The authors calculate a lit silicon junction whose two sides are wired to copper pads in an acidic copper-ion solution. The p-side pad dissolves, while the n-side pad takes copper from the solution. An inhibitor is modelled as a tenfold cut in the exchange current density $i_0$ at both pads. From the two black dots, the authors conclude that the inhibited p-side copper needs the whole extra voltage to keep dissolving.

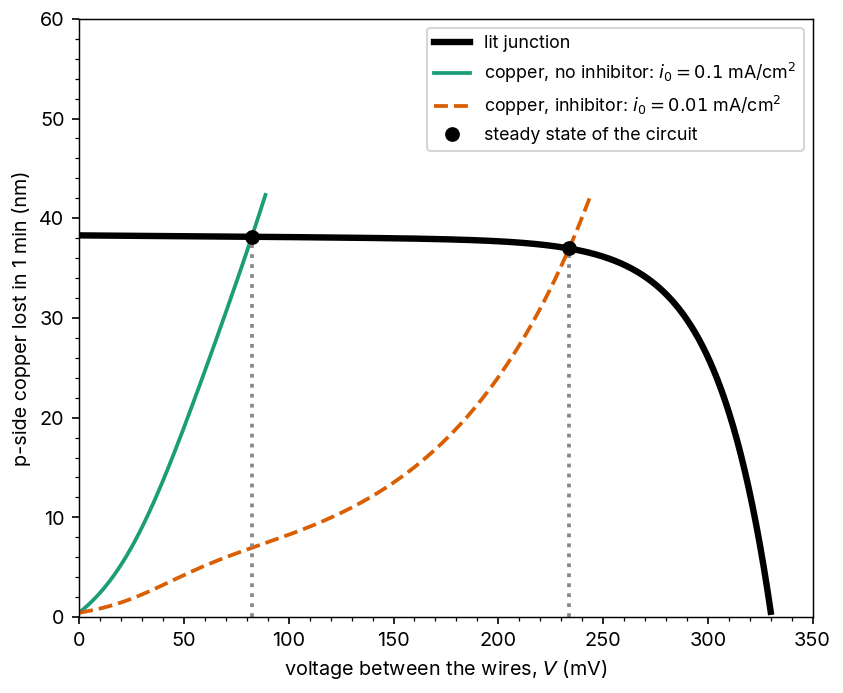

This conclusion does not follow from the figure alone. The vertical axis concerns one pad; the horizontal axis concerns two. A thickness gauge would give the first quantity, a voltmeter across the wires the second.

The thickness does tell us the current. Each copper atom leaves with two charges, so 1 mA/cm² removes 22 nm per minute. The heights of both dots therefore mean about 1.7 mA/cm² at the p-side surface. The inhibited circuit passes almost the same current at a higher voltage, but the figure does not say which pad uses the increase.

The rate law behind the curves does. Far from equilibrium, dissolution grows as $i_0e^{1.5\eta/\theta}$, where $\eta$ is the pad's potential above equilibrium and $\theta=25.85$ mV is the thermal voltage. To offset a tenfold smaller $i_0$, the p-side needs only

$$\Delta\eta=\frac{25.85\ \mathrm{mV}}{1.5}\ln 10\approx40\ \mathrm{mV}.$$

Subtract this from the spacing of the dotted lines. The larger part remains, and in this model it belongs to the n-side pad, whose copper is not plotted at all.

That division rests on an assumed rate law and on an oxidant current held fixed. On a real n-side pad, oxidant reduction would usually speed up as the pad became more negative, reducing its share of the voltage.

To support their claim, the authors need the potential of the p-side wire against a reference electrode in the liquid, under light, with and without inhibitor. The calculated drop through the solution is below 1 mV, so the electrode need not sit close to the pad.